# Why does the Kubo formula for the anomalous thermal Hall conductivity diverge, and what is left after subtracting the energy magnetisation?

I am modelling a magnetic two-dimensional channel with independent electrons in bands that carry Berry curvature. The Kubo formula with two charge currents gives me the anomalous Hall conductivity. With two heat currents it gives, in a Chern gap, a $\kappa_{xy}$ that grows as $1/T$ when $T\to0$.

How is the energy magnetisation removed, and what remains? I would like two derivations, one of them without a fictitious gravitational field, and the assumptions of each. Does the Wiedemann–Franz law follow, and what changes for bosons?

---

## Answer

What remains is

$$\kappa_{xy}=\frac{1}{e^2T}\int d\varepsilon\,\Big(-\frac{\partial f}{\partial\varepsilon}\Big)(\varepsilon-\mu)^2\,\sigma_{xy}(\varepsilon),\tag{1}$$

where $\sigma_{xy}(\varepsilon)$ is the intrinsic Hall conductivity at zero temperature with the Fermi level placed at $\varepsilon$. Route 1 obtains it from quantum linear response, with the magnetisation term calculated explicitly. Route 2 obtains it from the heat that wave packets carry along two walls held at different temperatures.

### Conventions

The electrons have charge $-e$ and hop with finite range on a lattice with finitely many orbitals per cell. The positions $x$ and $y$ are diagonal in the orbital basis and therefore commute. Write $K=H-\mu$, with nondegenerate bands $\xi_n=\varepsilon_n-\mu$, velocities $v^j=(i/\hbar)[K,r_j]$ and occupation $f(\xi)=1/(e^{\xi/k_BT}+1)$. Braces denote anticommutators, and $\int_k$ means $\int d^2k/(2\pi)^2$ over the Brillouin zone.

The heat current is the energy current minus $\mu$ times the particle current. The coefficients are defined by $j_x=\sigma_{xy}E_y$ and $j^Q_x=-\kappa_{xy}\,\partial_yT$, the second at uniform electrochemical potential. Both stand for the antisymmetric part of their tensor.

The Berry connection is $\mathbf A_n=i\langle u_n|\nabla_k u_n\rangle$, with $u_n$ the periodic part of the Bloch state, and $\Omega_n=\partial_{k_x}A_{n,y}-\partial_{k_y}A_{n,x}$. Inserting a complete set of bands gives

$$\Omega_n=\sum_{m\ne n}\Omega_{nm},\qquad \Omega_{nm}=-2\hbar^2\,\frac{\operatorname{Im}(v^x_{nm}v^y_{mn})}{(\xi_n-\xi_m)^2}=-\Omega_{mn}.\tag{2}$$

With these signs the intrinsic Hall conductivity is

$$\sigma_{xy}(\varepsilon)=-\frac{e^2}{\hbar}\int_k\sum_n\Omega_n\,\Theta(\varepsilon-\varepsilon_n).\tag{3}$$

Both routes will arrive at

$$\kappa_{xy}=-\frac{1}{\hbar T}\int_k\sum_n\Omega_n\,\Phi(\xi_n),\qquad \Phi(\xi)=\int_\xi^\infty ds\,s^2\,[-f'(s)].\tag{4}$$

This is equivalent to (1). Put $s=\varepsilon-\mu$, write the lower limit of $\Phi$ as the step function $\Theta(\varepsilon-\varepsilon_n)$, and do the sum over states first, using (3).

## Route 1: linear response with the magnetisation term

**Step 1: replace the temperature gradient by a field.** Following Luttinger, couple a field $\psi(y)$ to the energy measured from $\mu$:

$$K_\psi=K+\tfrac12\{K,\psi\}.$$

To first order, the equilibrium weight $\exp(-K_\psi/k_BT)$ is the local-equilibrium weight of $K$ with a temperature shift $\delta T=-T\psi$. No transport current flows in equilibrium, so the two gradients enter that current through the combination $\partial_y\psi+\partial_yT/T$. We may therefore keep $T$ uniform, set $\psi=gy$, and read off

$$\kappa_{xy}=-\frac{j^Q_x}{gT}.\tag{5}$$

Take a ribbon of width $W$ that is translation invariant along $x$. Traces and sums over its states are per unit length and include $\int dk_x/2\pi$. A magnetisation current is the curl of a quantity that vanishes outside the sample, so it carries nothing through a complete cross-section. The total current divided by $W$ is thus the transport current density.

**Step 2: find the current operator.** The total heat current is the rate of change of the energy dipole $\tfrac12\{x,K_\psi\}$:

$$J=\tfrac12\{K_\psi,v^x_\psi\},\qquad v^x_\psi=\frac i\hbar[K_\psi,x]=v^x+\tfrac12\{v^x,\psi\}.$$

The operator itself depends on the field. To first order $J=J_0+J_1$, with

$$J_0=\tfrac12\{K,v^x\},\qquad J_1=\frac g4\Big(\{\{K,y\},v^x\}+\{K,\{v^x,y\}\}\Big).$$

The one-particle density matrix is $f(K)+\delta\rho$, so the linear response has two parts:

$$j^Q_x=j_K+j_M,\qquad j_K=\frac{\operatorname{Tr}(\delta\rho\,J_0)}{W},\qquad j_M=\frac{\operatorname{Tr}[f(K)J_1]}{W}.$$

The Kubo formula with two heat currents gives $j_K$. The missing term is $j_M$.

**Step 3: evaluate the Kubo term.** Switch the field on as $e^{\eta t}$, and take $W\to\infty$ before $\eta\to0$. Between states of different energy, the definition of the velocity gives

$$y_{nm}=-\frac{i\hbar\,v^y_{nm}}{\xi_n-\xi_m}.\tag{6}$$

With $\bar\xi_{nm}=(\xi_n+\xi_m)/2$ and $f_n=f(\xi_n)$, the perturbation has matrix elements $g\bar\xi_{nm}y_{nm}$. The linearised Liouville equation then gives, between different bands,

$$\delta\rho_{nm}=\frac{f_n-f_m}{\xi_n-\xi_m}\,g\,\bar\xi_{nm}\,y_{nm}.$$

The intraband response is proportional to $(-f')\,\xi_n^2\,v^x_{nn}v^y_{nn}/\eta$. It is symmetric in $x$ and $y$ and drops out of the Hall part.

Multiply $\delta\rho_{nm}$ by $(J_0)_{mn}=\bar\xi_{nm}v^x_{mn}$ and sum. The real part of $v^y_{nm}v^x_{mn}$ cancels between the terms $(n,m)$ and $(m,n)$, and (2) expresses the imaginary part through $\Omega_{nm}$:

$$j_K=\frac{g}{2\hbar}\int_k\sum_{n\ne m}\Omega_{nm}\,(f_n-f_m)\,\bar\xi_{nm}^{\,2}.\tag{7}$$

As $T\to0$ this tends to a constant. Whenever that constant is nonzero, (5) turns it into your $1/T$ divergence.

**Step 4: evaluate the magnetisation term.** In the eigenstates $a,b$ of the ribbon at a common $k_x$,

$$\operatorname{Tr}[f(K)J_1]=g\sum_{ab}v^x_{ab}\,y_{ba}\,P_{ab},$$

$$P_{ab}=\tfrac14(\xi_a+\xi_b)(f_a+f_b)+\tfrac12(\xi_af_a+\xi_bf_b).\tag{8}$$

The diagonal terms are $2g\,\xi_af_a\,v^x_{aa}y_{aa}$. They contain the first moment of the equilibrium heat current, which identifies $j_M$ as the energy-magnetisation term. An edge state has $y_{aa}$ of order $W$, so the edges contribute at the same order as the bulk. We must eliminate $y$ before passing to Bloch states.

Define

$$G(\xi)=-2\int_\xi^\infty ds\,s\,f(s),\qquad G'(\xi)=2\xi f(\xi).$$

At fixed $k_x$, the trace of $y\,G(K)$ is a periodic function of $k_x$, so its derivative integrates to zero. Since $\partial K/\partial k_x=\hbar v^x$, first-order perturbation theory for the matrix function $G(K)$ turns this statement into

$$\sum_{ab}v^x_{ab}\,y_{ba}\,\frac{G_a-G_b}{\xi_a-\xi_b}=0,$$

where the quotient means $G'(\xi_a)$ at equal energies. Subtracting this zero replaces $P_{ab}$ by

$$R_{ab}=P_{ab}-\frac{G_a-G_b}{\xi_a-\xi_b}.$$

The kernel $R_{ab}$ is smooth for $T>0$, symmetric in the two energies, and zero when they coincide. It therefore vanishes quadratically in $\xi_a-\xi_b$, and (6) can be used without producing a singularity:

$$\operatorname{Tr}[f(K)J_1]=i\hbar g\sum_{ab}v^x_{ab}\,v^y_{ba}\,\frac{R_{ab}}{\xi_a-\xi_b}.$$

The right side is built from short-ranged velocity operators and a smooth function of the energies. It is the trace of a short-ranged operator, whose edge part does not grow with $W$. For $W\to\infty$ we can evaluate it with Bloch states. The antisymmetric kernel selects the imaginary part of the velocity product, and (2) gives

$$j_M=\frac{g}{2\hbar}\int_k\sum_{n\ne m}\Omega_{nm}\Big[(\xi_n-\xi_m)P_{nm}-G_n+G_m\Big].\tag{9}$$

**Step 5: add the two terms.** In the sum of (7) and (9), the explicit factor $f_n$ has the coefficient

$$\tfrac14(\xi_n+\xi_m)^2+\tfrac14(\xi_n^2-\xi_m^2)+\tfrac12\xi_n(\xi_n-\xi_m)=\xi_n^2.$$

By antisymmetry $f_m$ has the coefficient $-\xi_m^2$. All terms that mix the two energies have cancelled, and $\Omega_{nm}$ multiplies $(\xi_n^2f_n-G_n)-(\xi_m^2f_m-G_m)$. An integration by parts shows that

$$\xi^2f(\xi)-G(\xi)=\xi^2f(\xi)+2\int_\xi^\infty ds\,s\,f(s)=\Phi(\xi).$$

Using $\Omega_{nm}=-\Omega_{mn}$ once more,

$$j^Q_x=\frac g\hbar\int_k\sum_n\Omega_n\,\Phi(\xi_n).$$

With (5), this is (4).

## Route 2: wave packets at two walls

This route uses a real temperature difference and no field $\psi$.

**Step 1: confine the electrons.** Add a potential $U(y)$ that is zero in the interior of a strip and rises slowly to $+\infty$ on both sides. The wall at large $y$ has the uniform temperature $T_+$ and the opposite wall has $T_-$. The temperature changes in the interior, and $\mu$ is the same everywhere.

A wave packet in band $n$ at position $y$ carries the heat $\xi_n+U(y)$. In local equilibrium its occupation is $f(\xi_n+U)$ at the local temperature.

**Step 2: find its velocity.** Projected on one band, the position operator is $\mathbf r=i\nabla_k+\mathbf A_n$. Its components obey $[x,y]=i\Omega_n$. The Heisenberg equation with the Hamiltonian $\xi_n(\mathbf k)+U(y)$ gives, to first order in the slope of the wall,

$$\dot x=\frac1\hbar\frac{\partial\xi_n}{\partial k_x}+\frac{\Omega_n}{\hbar}\,U'(y).\tag{10}$$

The second term is the anomalous velocity. For $U=eE_yy$, multiplying it by $-e$ and summing over occupied states reproduces (3), sign included.

**Step 3: integrate the heat current across the strip.** There are three contributions.

The first comes from the group velocity. In local equilibrium its integrand is $(\xi_n+U)f(\xi_n+U)\,\partial\xi_n/\partial k_x$. This is the $k_x$ derivative of a periodic function and integrates to zero. In the interior we describe the departure from local equilibrium by an energy-dependent relaxation time. That departure adds a response proportional to $v^x_{nn}v^y_{nn}$, which is symmetric and has no Hall part.

The second comes from the circulation of heat inside each packet about its centre. It has the form $\partial_yM_{\rm wp}$, where $M_{\rm wp}$ is the density of the packets' moments. Since $M_{\rm wp}$ vanishes beyond both walls, this contribution integrates to zero across the strip.

The third comes from the anomalous velocity, which is nonzero where $U'\ne0$. For the wall at large $y$ it gives the heat current

$$I_w=\frac1\hbar\int_k\sum_n\Omega_n\int dy\,U'\,(\xi_n+U)\,f(\xi_n+U).$$

Substitute $s=\xi_n+U(y)$. The shape of the wall drops out:

$$I_w(T)=\frac1\hbar\int_k\sum_n\Omega_n\int_{\xi_n}^\infty ds\,s\,f(s).\tag{11}$$

At the opposite wall $U$ falls with increasing $y$, so the current there is $-I_w$.

**Step 4: take the difference.** At uniform temperature the two wall currents cancel. They form a circulating magnetisation current, and taking the net current removes it. For a small temperature difference the net current is

$$I=I_w(T_+)-I_w(T_-)=(T_+-T_-)\,\frac{dI_w}{dT}.$$

Because $f$ depends on $s/T$, we have $\partial f/\partial T=-(s/T)f'(s)$. Differentiating (11) under the integral gives

$$I=\frac{T_+-T_-}{\hbar T}\int_k\sum_n\Omega_n\,\Phi(\xi_n).$$

The definition of $\kappa_{xy}$, integrated across the strip, reads $I=-\kappa_{xy}(T_+-T_-)$. Comparison gives (4) again.

The wall current of Route 2 determines one part of the magnetisation term of Route 1. Equation (11) is $I_w=-(1/2\hbar)\int_k\sum_n\Omega_nG_n$, so the $G$ terms of (9) add up to $2gI_w$.

## What each route assumes

**Both routes** assume independent particles in a periodic lattice, with nondegenerate bands that are held fixed as the temperature varies. Both work to first order in the driving gradient at uniform electrochemical potential. Both define the transport current as the net current through a complete cross-section.

**Route 1** assumes in addition:

- Luttinger's equivalence between $\partial_y\psi$ and $\partial_yT/T$ for transport currents.
- The symmetric assignment of energy to position, $\tfrac12\{K,\psi\}$, used in both the perturbation and the current.
- Evolution without scattering, with $W\to\infty$ taken before $\eta\to0$.
- A positive temperature, so that $R_{ab}$ is smooth. The limit $T\to0$ is taken last.

Its edges may be abrupt, provided they keep the translation symmetry along $x$. It uses no wave packets.

**Route 2** assumes in addition:

- Walls smooth enough that a packet stays in its band and (10) applies.
- Local equilibrium in each wall, at a temperature that is uniform across that wall.
- Scattering in the interior that is described by an energy-dependent relaxation time.

It uses neither Luttinger's equivalence nor a field-dependent current operator.

## Consequences

**Wiedemann–Franz law.** The weight in (1) has the integral

$$\int_{-\infty}^{\infty}ds\,s^2\,[-f'(s)]=\frac{\pi^2}{3}(k_BT)^2,$$

and it concentrates at $\mu$ as $T\to0$. If $\sigma_{xy}(\varepsilon)$ is bounded, and continuous at $\mu$, then

$$\lim_{T\to0}\frac{\kappa_{xy}}{T}=\frac{\pi^2k_B^2}{3e^2}\,\sigma_{xy}(\mu).$$

**Chern gap.** Let $C=(1/2\pi)\int d^2k\sum_n\Omega_n$, summed over the bands below the gap. Equation (3) gives $\sigma_{xy}=-Ce^2/h$ in the gap, so

$$\lim_{T\to0}\frac{\kappa_{xy}}{T}=-C\,\frac{\pi^2k_B^2}{3h}.$$

The magnitude is 9.46 × 10⁻¹³ W/K² per unit of $|C|$.

**Bosons.** Both derivations of (4) hold for any smooth occupation that depends on $\xi/T$ and decays exponentially at large $\xi$. Take bosons with a hopping Hamiltonian without pairing terms, $\mu=0$, and a strictly positive spectrum, edges included. Replace $f$ by $n_B(s)=1/(e^{s/k_BT}-1)$ and substitute $t=n_B(s)$, so that $s=k_BT\ln(1+1/t)$. Then $\Phi=(k_BT)^2c_2(n_B)$, and

$$\kappa_{xy}=-\frac{k_B^2T}{\hbar V}\sum_{\mathbf k,n}c_2\big(n_B(\varepsilon_n)\big)\,\Omega_n,\qquad c_2(\rho)=\int_0^\rho dt\,\ln^2\frac{1+t}{t}.$$

Here $V$ is the area of the sample. In three dimensions $k_z$ is a spectator label and $V$ is the volume.

## A model channel at finite temperature

Assume that all the Berry curvature of the channel comes from two identical massive Dirac cones, each with

$$H=\hbar v_0(k_x\tau_x+k_y\tau_y)+D\,\tau_z.$$

The $\tau_j$ are Pauli matrices, $D>0$, and $k$ is unbounded. The bands are $\pm E$ with $E=\sqrt{\hbar^2v_0^2k^2+D^2}$, and (2) gives $\Omega_\pm=\mp\hbar^2v_0^2D/(2E^3)$. The two lower bands together have $C=1$, and (3) becomes

$$\sigma_{xy}(\varepsilon)=-\frac{e^2}{h}\,\frac{D}{\max(D,|\varepsilon|)}.$$

At temperature $T$ the electrical Hall conductivity is $\sigma_T=\int d\varepsilon\,(-\partial f/\partial\varepsilon)\,\sigma_{xy}(\varepsilon)$. In this model $\bar\xi_{nm}=-\mu$, so the Kubo term (7) taken alone would give $\kappa_K=\mu^2\sigma_T/(e^2T)$. In the gap this approaches $-\mu^2/(hT)$ at low temperature.

Take the assumed values $D$ = 50 meV and $\mu$ = 20 meV, both independent of temperature. With $\sigma_0=-e^2/h$ and $\kappa_0=-\pi^2k_B^2T/(3h)$, the model gives the following. The Lorenz ratio is $(\kappa_{xy}/\kappa_0)/(\sigma_T/\sigma_0)$, which equals 1 when the Wiedemann–Franz law holds.

| $T$ (K) | $\sigma_T/\sigma_0$ | $\kappa_{xy}/\kappa_0$ from (1) | Lorenz ratio | $\kappa_K/\kappa_0$ |
|---|---|---|---|---|
| 30 | 1.000 | 1.000 | 1.000 | 18.2 |
| 100 | 0.996 | 0.963 | 0.967 | 1.63 |
| 200 | 0.962 | 0.816 | 0.849 | 0.394 |
| 300 | 0.908 | 0.666 | 0.733 | 0.165 |

At 30 K the full result has the quantised value to the digits shown, while the Kubo term alone is 18.2 times that value. The Lorenz ratio falls down the table, because the factor $(\varepsilon-\mu)^2$ in (1) shifts weight to energies outside the gap, where $|\sigma_{xy}(\varepsilon)|$ is smaller.

Adding the magnetisation term (9) to the Kubo term (7), as in Step 5 of Route 1, removes the divergence, and the plot shows this on logarithmic axes for the model with $D$ = 50 meV and $\mu$ = 20 meV. On cooling, $\kappa_K/\kappa_0$ grows as $1/T^2$, which is the $1/T$ divergence of $\kappa_K$, while the full result $\kappa_{xy}/\kappa_0$ levels off at 1. The full result merges with $\sigma_T/\sigma_0$ at low temperature, where the Wiedemann–Franz law holds, and falls below it as $T$ rises.

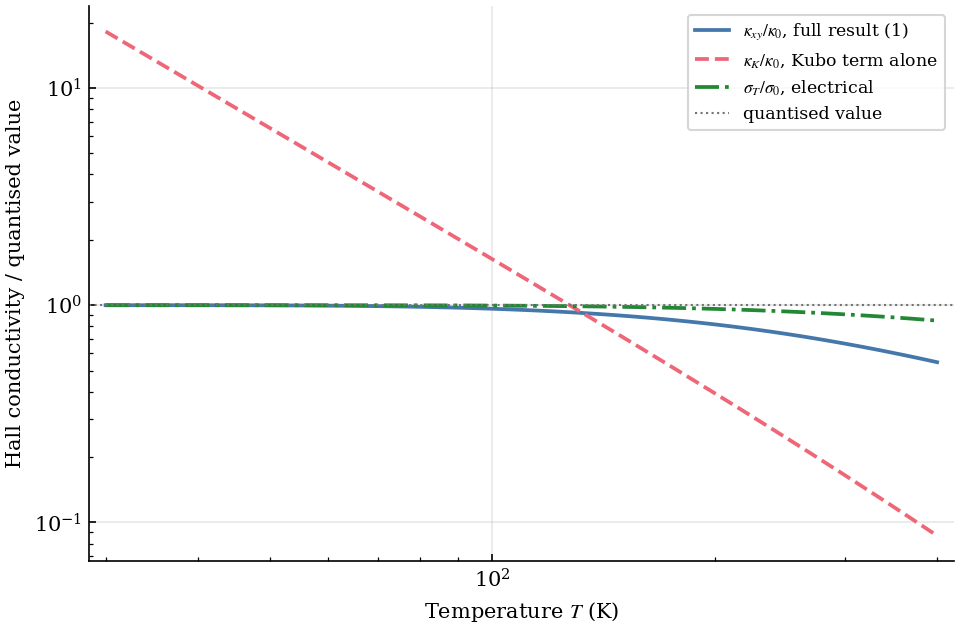

